# Well depletion in a single-polysilicon EEPROM cell: limits and scaling

## 1. The voltage budget

In a single-polysilicon EEPROM cell one floating gate forms the upper plate of two capacitors. The control capacitor, of area $A_c$, lies over an n-well held at the programming voltage $V_{pp}>0$. The tunnel capacitor, of area $A_t$, lies over a grounded electrode. The area ratio is $a=A_t/A_c$, and $F$ is the magnitude of the field in the tunnel oxide. The permittivities $\varepsilon_{ox}$ and $\varepsilon_{Si}$ are absolute, and $q$ is the elementary charge.

The premises are these:

1. Both capacitors are planar, without edge fields, and the gate has no other capacitance. Both oxides have thickness $t$ and contain no charge.
2. The gate is an equipotential conductor with zero net charge. The results therefore describe the start of a pulse, before tunnelling has charged it.
3. The tunnel electrode has no internal voltage drop, and flat-band voltages are set to zero.
4. The well has a uniform density $N$ of ionised donors and is deeper than its depletion layer. That layer has a sharp edge and holds no electrons.
5. No holes are supplied to the well or generated in it during the pulse, so there is no inversion layer.

> **Predict.** The gate settles between ground and $V_{pp}$. Does the well surface accumulate or deplete? How large is the field in the control oxide?

The gate is negative relative to the well, so it repels electrons and the surface depletes. With a control-oxide field of magnitude $F_c$, the gate carries $-\varepsilon_{ox}F_cA_c$ on the face toward the well and $+\varepsilon_{ox}FA_t$ on the face toward the tunnel electrode. Neutrality gives $F_c=aF$. By Gauss's law the donors in a layer of width $W$ balance the charge above them:

$$qNW=\varepsilon_{ox}aF .$$

At depth $z$ in this layer the field has magnitude $qN(W-z)/\varepsilon_{Si}$. Its integral from $0$ to $W$ is the drop across the well, $\psi=qNW^2/(2\varepsilon_{Si})$. Adding the oxide drops $Ft$ and $aFt$ gives

$$V_{pp}=\underbrace{Ft(1+a)}_{V_0}+\underbrace{\frac{(\varepsilon_{ox}aF)^2}{2q\varepsilon_{Si}N}}_{\psi}. \tag{1}$$

A perfectly conducting well would need $V_0$. The extra voltage $\psi$ is the **well-depletion penalty**.

The reference cell uses the 12 nm input-output oxide of a 5 V automotive process. Its other parameters are assumed: relative permittivities of 4 for the oxide and 12 for the well, $N$ = 10¹⁷ cm⁻³, $a$ = 0.1, and a target field $F$ = 1 V/nm. All numbers below belong to this model.

The depletion layer is 221 nm wide. The oxides take $V_0$ = 13.2 V and the well takes $\psi$ = 3.68 V, so that $V_{pp}$ = 16.9 V.

## 2. Dimensional analysis

> **Predict.** How many dimensionless groups does Eq. (1) contain? Can a single curve describe every cell that meets the premises?

The charge, doping and permittivities enter through one combination,

$$K=\frac{q\varepsilon_{Si}N}{\varepsilon_{ox}^2},\qquad \psi=\frac{a^2F^2}{2K},$$

whose unit is voltage divided by length squared. This leaves five quantities, $V_{pp}$, $F$, $t$, $K$ and $a$, built from two independent units. Buckingham's theorem gives three dimensionless groups, which we choose as $V_{pp}/(Ft)$, $a$ and $\lambda$:

$$\frac{V_{pp}}{Ft}=1+a+\lambda a^2,\qquad \lambda=\frac{F}{2Kt}. \tag{2}$$

The form of Eq. (1) allows a further reduction, because one term is linear in $F$ and the other quadratic. Define a crossover as the point where two competing terms are equal. Here $\psi=V_0$ occurs at the field $F_*$, where each term equals $V_*$:

$$F_*=\frac{2Kt(1+a)}{a^2},\qquad V_*=\frac{2Kt^2(1+a)^2}{a^2}.$$

With $x=F/F_*$ and $v=V_{pp}/V_*$, all cells fall on one curve:

$$v=x+x^2,\qquad x=\frac{\psi}{V_0}=\frac{\lambda a^2}{1+a}. \tag{3}$$

The reduced field $x$ is thus also the relative penalty. The oxides take most of the voltage for $x<1$ and the well takes most of it for $x>1$. The crossover lies at $x=1$, $v=2$.

In terms of the depletion width,

$$x=\frac{a}{1+a}\,\frac{\varepsilon_{ox}W}{2\varepsilon_{Si}t}.$$

The length $\varepsilon_{ox}W/\varepsilon_{Si}$ is the oxide-equivalent thickness of the layer. The factor $1/2$ comes from the linear fall of its field, and $a/(1+a)$ is the control oxide's share of $V_0$.

The reference cell has $K$ = 0.00136 V/nm², $\lambda$ = 30.7, $F_*$ = 3.58 V/nm and $V_*$ = 47.3 V. Its relative penalty is $x$ = 0.279, on the oxide side of the crossover.

## 3. Low and high drive

> **Predict.** Fix the voltage and ask for the field. At high drive, which power of $V_{pp}$ does $F$ follow, and does the leading term contain $t$?

The positive root of Eq. (3) is

$$x=g(v)=\frac{\sqrt{1+4v}-1}{2}. \tag{4}$$

The binomial series, applied in powers of $4v$ or of $1/(4v)$, gives

$$g=v-v^2+2v^3-\dots,\qquad g=\sqrt v-\frac12+\frac{1}{8\sqrt v}-\dots$$

The square root has its branch point at $v=-1/4$, so the first series converges for $v<1/4$ and the second for $v>1/4$. Restoring the units, we find for $v\ll1$

$$F\simeq\frac{V_{pp}}{t(1+a)}\left[1-\frac{a^2V_{pp}}{2Kt^2(1+a)^2}\right], \tag{5}$$

and for $v\gg1$

$$F\simeq\frac{\sqrt{2KV_{pp}}}{a}-\frac{Kt(1+a)}{a^2}. \tag{6}$$

At high drive the field grows as the square root of the voltage, and $t$ is absent from the leading term. The well then takes nearly the whole voltage and fixes the charge, which fixes $F$ through Gauss's law. The oxides enter through the subtracted correction.

The local exponent joins the two regimes:

$$\frac{d\ln V_{pp}}{d\ln F}=\frac{1+2x}{1+x}.$$

It starts as $1+x$, passes through $3/2$ at the crossover and approaches its upper limit as $2-1/x$.

A gradual bend from slope $1$ to slope $1/2$ joins the two regimes when the reduced field of Eq. (4) is plotted against the reduced voltage on logarithmic axes. The curve is the same for every cell that meets the premises, and it stays below both leading terms, $x=v$ for the oxides alone and $x=\sqrt v$ for the well alone. The reference cell, at $v$ = 0.357, lies below the crossover at $v=2$ but already falls short of the field that a conducting well would give.

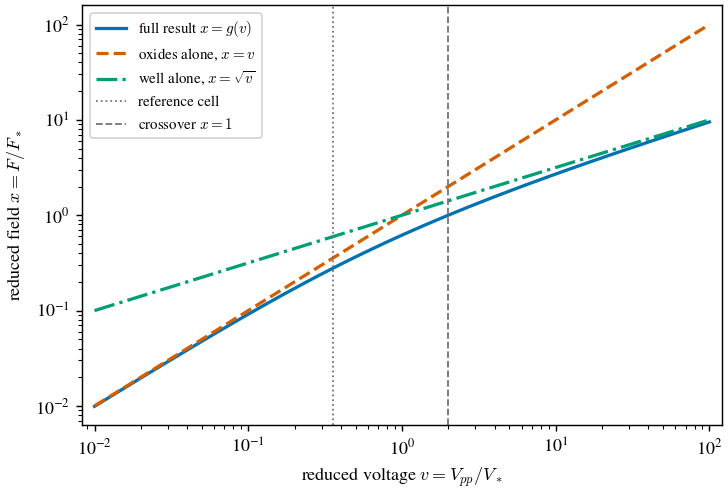

> **Predict.** The gate potential is $Ft$. Which falls faster with $x$: its ratio to $V_{pp}$, or its response to a small change in $V_{pp}$?

Dividing and differentiating Eq. (1) give, respectively,

$$\frac{Ft}{V_{pp}}=\frac{1}{(1+a)(1+x)},\qquad t\,\frac{dF}{dV_{pp}}=\frac{1}{(1+a)(1+2x)}.$$

The differential coupling falls faster, because added charge sits at the far edge of the depletion layer. It drops to half of $1/(1+a)$ at $x=1/2$, whereas the static coupling does so at $x=1$. In the reference cell the static coupling is 0.711 and the differential coupling is 0.583, against 0.909 for a conducting well.

With the well at the 5 V supply, $v$ = 0.106 and Eq. (4) gives $F$ = 0.345 V/nm. Raising the voltage to the programming level multiplies it by 3.38, but multiplies the field by the smaller factor 2.89.

## 4. Doping and oxide thickness

> **Predict.** Hold $F$ and $a$ fixed. Does heavier doping drive $V_{pp}$ to zero? Does a thinner oxide?

Neither does, because $V_0$ contains no $N$ and $\psi$ contains no $t$. For the doping, Eq. (1) becomes

$$V_{pp}=V_0\left(1+\frac{N_*}{N}\right),\qquad N_*=\frac{\varepsilon_{ox}^2a^2F}{2q\varepsilon_{Si}t(1+a)}.$$

For $N\gg N_*$ the voltage tends to the floor $V_0$, with relative correction $N_*/N$. For $N\ll N_*$ it grows as $V_0N_*/N$, with relative correction $N/N_*$. The reference cell has $N_*$ = 2.79 × 10¹⁶ cm⁻³. Since $x=N_*/N$, keeping the relative penalty at or below a budget $\eta$ requires $N\ge N_*/\eta$. An assumed budget $\eta$ = 0.1 calls for at least 2.79 × 10¹⁷ cm⁻³.

For the thickness, the same equation reads

$$V_{pp}=F(1+a)(t+t_*),\qquad t_*=\frac{a^2F}{2K(1+a)}.$$

At the target field the well acts as an extra thickness $t_*$ on both oxides, here 3.35 nm. For $t\gg t_*$ the voltage is proportional to $t$, with relative correction $t_*/t$. For $t\ll t_*$ it tends to the floor $\psi$, with relative correction $t/t_*$.

At fixed voltage, doping and thickness enter the reduced drive as $v\propto1/(Nt^2)$. Heavy doping or a thick oxide therefore leads to Eq. (5). Light doping or a thin oxide leads to Eq. (6), where $F\propto\sqrt N$ at leading order.

> **Predict.** You divide $t$ by a factor $s$ and want $V_{pp}$ divided by the same factor, at unchanged $F$ and $a$. What must happen to $N$?

Equation (2) requires $\lambda$ to stay fixed, so the product $Nt$ must stay fixed and $N$ must rise to $sN$. The width $W$ and every voltage drop then shrink by $s$. Halving the reference oxide and doubling the doping gives 8.44 V. Halving the oxide at unchanged doping gives 10.3 V.

## 5. The area ratio

> **Predict.** The three terms $1$, $a$ and $\lambda a^2$ in Eq. (2) belong to the tunnel oxide, the control oxide and the well. As $a$ grows at fixed field, what does the well overtake first?

It overtakes the tunnel oxide at $a=\lambda^{-1/2}$ and the control oxide at

$$a_1=\frac1\lambda .$$

For $\lambda>1$, as in the reference cell, it therefore overtakes the control oxide first, and for $\lambda<1$ the tunnel oxide. It overtakes both oxides together where $\lambda a^2=1+a$, at

$$a_2=\frac{1+\sqrt{1+4\lambda}}{2\lambda}.$$

The numerator exceeds $2$, so $a_2>a_1$ for every positive $\lambda$. Expanding the root gives $a_2\simeq\lambda^{-1/2}+1/(2\lambda)$ for large $\lambda$, and $a_2\simeq1/\lambda+1$ for small $\lambda$. The control oxide takes the largest of the three drops when $1<a<1/\lambda$, an interval that is empty for $\lambda\ge1$.

The reference cell has $a_1$ = 0.0326 and $a_2$ = 0.197, and its area ratio lies between them. The well takes less than the two oxides together, yet 3.07 times as much as the control oxide.

The limits of the relative penalty at fixed field follow from Eq. (3):

$$x\simeq\lambda a^2(1-a)\quad(a\ll1),\qquad x\simeq\lambda(a-1)\quad(a\gg1).$$

> **Predict.** At fixed field, $x$ grows without bound as $a$ grows. Does it also do so at fixed voltage?

It does not. Write $v_\infty=V_{pp}/(2Kt^2)$, so that $v=v_\infty a^2/(1+a)^2$. The reduced drive stays below $v_\infty$, and $x$ stays below $g_\infty=g(v_\infty)$. Inserting this $v$ into $F=F_*g(v)$ and expanding in $a$ gives

$$F\simeq\frac{V_{pp}}{t}\left[1-a+(1-v_\infty)a^2\right]\qquad(a\to0).$$

The doping first appears at second order in $a$. Expanding instead in $1/a$, with $g'=1/(1+2g)$, gives

$$F\simeq\frac{2Kt\,g_\infty}{a}\left[1-\frac{1}{a(1+2g_\infty)}\right]\qquad(a\to\infty).$$

In this limit the control oxide and the well share the whole voltage. The field $F_c$ saturates, and $F=F_c/a$ falls inversely with $a$.

> **Predict.** The voltage may not exceed a ceiling $V_m$. By what factor must the control capacitor grow to make up for depletion?

Define the headroom $m=V_m/(Ft)-1$. It must be positive for the target field to be reachable. Equation (2) then requires $a+\lambda a^2\le m$. Multiplying by $\lambda$ turns the limiting case into Eq. (3), with $\lambda a$ in place of $x$ and $\lambda m$ in place of $v$. Hence

$$a_{\max}=\frac{g(\lambda m)}{\lambda},\qquad \frac{m}{a_{\max}}=1+g(\lambda m).$$

A conducting well would allow $a=m$, so $1+g(\lambda m)$ is the factor by which $A_c$ must grow at fixed $A_t$. It behaves as $1+\lambda m$ for $\lambda m\ll1$ and as $\sqrt{\lambda m}+1/2$ for $\lambda m\gg1$.

For an assumed ceiling of 15 V the headroom is 0.250. The smallest allowed $A_c/A_t$ rises from 4 to 13.3, a factor of 3.32.

## 6. Sensitivity of the field and the current

> **Predict.** At fixed voltage, does depletion make the field more or less sensitive to the oxide thickness? What about the area ratio?

Set the differential of Eq. (1) to zero and divide by $V_0$:

$$(1+2x)\,d\ln F=x\,d\ln N-d\ln t-\left(\frac{a}{1+a}+2x\right)d\ln a .$$

Each logarithmic sensitivity is the corresponding coefficient divided by $1+2x$.

| Sensitivity of $\ln F$ to | $x\to0$ | Reference cell | $x\to\infty$ |
|---|---|---|---|
| $\ln N$ | $0$ | 0.179 | $1/2$ |
| $\ln t$ | $-1$ | −0.642 | $0$ |
| $\ln a$ | $-a/(1+a)$ | −0.417 | $-1$ |

Depletion weakens the dependence on thickness and strengthens the dependence on doping and area ratio. The sensitivities to doping and thickness are equal in magnitude at $x=1$.

> **Predict.** You apply $V_0$ and leave out the penalty. Must $x$ approach $1$ before the tunnel current falls by a factor $e$?

Take the Fowler–Nordheim law for a triangular barrier, $J\propto F^2\exp(-B/F)$, with an assumed constant $B$ = 25 V/nm. Let $F$ and $x$ keep their target values, and put $b=B/F$. The applied reduced voltage is $V_0/V_*=x$, so the attained reduced field is $x'=g(x)$. From $x=x'(1+x')$, the attained field is $F'=F/(1+x')$. The attained current $J'$ then obeys

$$\ln\frac{J'}{J}=-b\,x'-2\ln(1+x'). \tag{7}$$

For small $x$, substituting $x'\simeq x-x^2$ gives

$$\ln\frac{J'}{J}\simeq-(b+2)x+(b+3)x^2 .$$

For large $b$ the current therefore falls by a factor $e$ at $x_J\simeq1/(b+2)$, well before the voltage crossover. With $b$ = 25 this estimate is 0.0370, and solving Eq. (7) gives $x_J$ = 0.0385. Reaching that penalty takes a doping of 7.26 × 10¹⁷ cm⁻³.

The reference cell has $x>1/4$, outside the range of the small-drive series, so we use Eqs. (4) and (7) directly. At $V_0$ the field is 0.815 V/nm, and the current is 0.00225 times its target value.

## 7. Relaxing two premises

> **Predict.** Replace the sharp depletion edge of premise 4 by a thermal electron distribution. Does the penalty still vanish as $a^2$?

Assume Boltzmann statistics at temperature $T$, with $V_T=k_BT/q$, and keep the donors fully ionised. Let $\phi(z)$ be the amount by which the potential lies below that of the neutral well. The electron density is $Ne^{-\phi/V_T}$, and Poisson's equation reads

$$\frac{d^2\phi}{dz^2}=\frac{qN}{\varepsilon_{Si}}\left(1-e^{-\phi/V_T}\right).$$

Multiply by $d\phi/dz$ and integrate from the neutral well to the surface, where $\phi=\psi_T$ and the field is $\varepsilon_{ox}aF/\varepsilon_{Si}$. With $\psi$ still defined by Eq. (1), the result is

$$\psi=\psi_T-V_T\left(1-e^{-\psi_T/V_T}\right). \tag{8}$$

The bracket lies between $0$ and $1$, so the thermal drop $\psi_T$ exceeds $\psi$ by less than $V_T$. For $\psi\gg V_T$, Eq. (8) gives $\psi_T\simeq\psi+V_T$. For $\psi\ll V_T$, its right side expands as $\psi_T^2/(2V_T)-\psi_T^3/(6V_T^2)$, and inversion gives

$$\psi_T\simeq\sqrt{2V_T\psi}+\frac{\psi}{3}=aF\,t_D+\frac{\psi}{3},\qquad t_D=\sqrt{\frac{V_T}{K}}.$$

The penalty now vanishes linearly in $a$, acting as an extra thickness $t_D$ on the control oxide. The crossover $\psi=V_T$ lies at $a_T=\sqrt{2KV_T}/F$.

At an assumed 400 K, $t_D$ = 5.04 nm and $a_T$ = 0.00967. The reference cell lies above this crossover. Its thermal correction is bounded by 0.0345 V, or 0.20 percent of $V_{pp}$.

> **Predict.** Return to the sharp edge and relax premise 5. How many holes does it take to halve the penalty?

Let a prescribed number $p$ of holes per unit area form a thin sheet at the well surface. Gauss's law becomes $qNW+qp=\varepsilon_{ox}aF$. At fixed $F$ and for $0\le p<p_*$, the drop across the well is

$$\psi_p=\psi\left(1-\frac{p}{p_*}\right)^2,\qquad p_*=\frac{\varepsilon_{ox}aF}{q}.$$

The leading relative correction is $-2p/p_*$, so Eq. (1) is recovered for $p\ll p_*$. The penalty halves at $p=(1-1/\sqrt2)\,p_*$. In the reference cell $p_*$ = 2.21 × 10¹² cm⁻², and halving takes 6.47 × 10¹¹ cm⁻².

## 8. Comparing design changes

> **Predict.** Keep the target field and make one change to the reference cell: multiply or divide $N$ by four, halve $t$, or halve or double $a$. Which changes give equal penalties? Which cross $x=1$? Which gives the lowest $V_{pp}$?

| Change | $V_0$ (V) | $\psi$ (V) | $V_{pp}$ (V) | $x$ |
|---|---|---|---|---|
| none | 13.2 | 3.68 | 16.9 | 0.279 |
| $N\to4N$ | 13.2 | 0.921 | 14.1 | 0.0698 |
| $N\to N/4$ | 13.2 | 14.7 | 27.9 | 1.12 |
| $t\to t/2$ | 6.60 | 3.68 | 10.3 | 0.558 |
| $a\to a/2$ | 12.6 | 0.921 | 13.5 | 0.0731 |
| $a\to2a$ | 14.4 | 14.7 | 29.1 | 1.02 |

Because $\psi\propto a^2/N$, halving $a$ reduces the penalty as much as quadrupling $N$ does, and it lowers $V_0$ as well. Doubling $a$ and quartering $N$ both quadruple the penalty, and both carry this cell past $x=1$. Halving $t$ gives the lowest programming voltage in the table, while leaving $\psi$ unchanged and doubling the relative penalty.